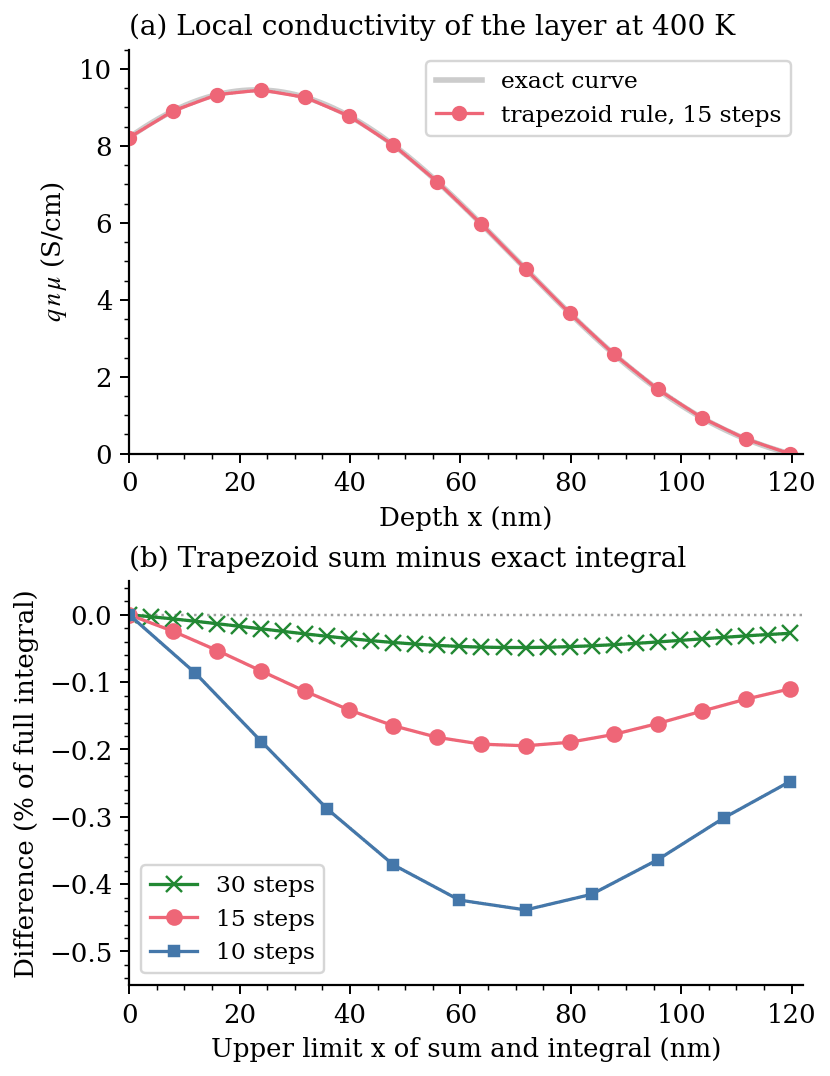

The integral of $f=qn\mu$ (elementary charge × electron density × mobility) over depth gives the sheet conductance of this model n-type layer, with values close to those of phosphorus-doped silicon. The trapezoid rule replaces $f$ by chords.

Over one step of width $h$, a chord misses the area by about $h^3f''/12$. Where $f$ is concave, the chord lies below the curve and area is lost; where $f$ is convex, area is gained. Adding the steps up to $x$ turns the sum of $f''$ into a difference of slopes:

$$\Delta(x)\approx\frac{h^2}{12}\,[f'(x)-f'(0)]$$

So panel (b) is essentially the slope of panel (a), shifted to start at zero. Go straight up from the lowest points in (b): there the conductivity falls most steeply.

Test the size. In (a), the slope is about $+0.10$ S/cm per nm at the surface and $-0.15$ at its steepest. With $h=12$ nm and a full integral of 678 S/cm·nm, $\Delta\approx-12\times0.25/678\approx-0.44\,\%$. Compare the blue minimum.

Step number enters through $h^2$: going from 15 to 30 steps quarters the error at every shared depth. For the whole layer, only the two end slopes matter at this order, because the slope changes in between add up to their difference. The convex tail repays part of the area lost earlier, so each curve in (b) ends above its minimum.

Time and hardware: the run behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
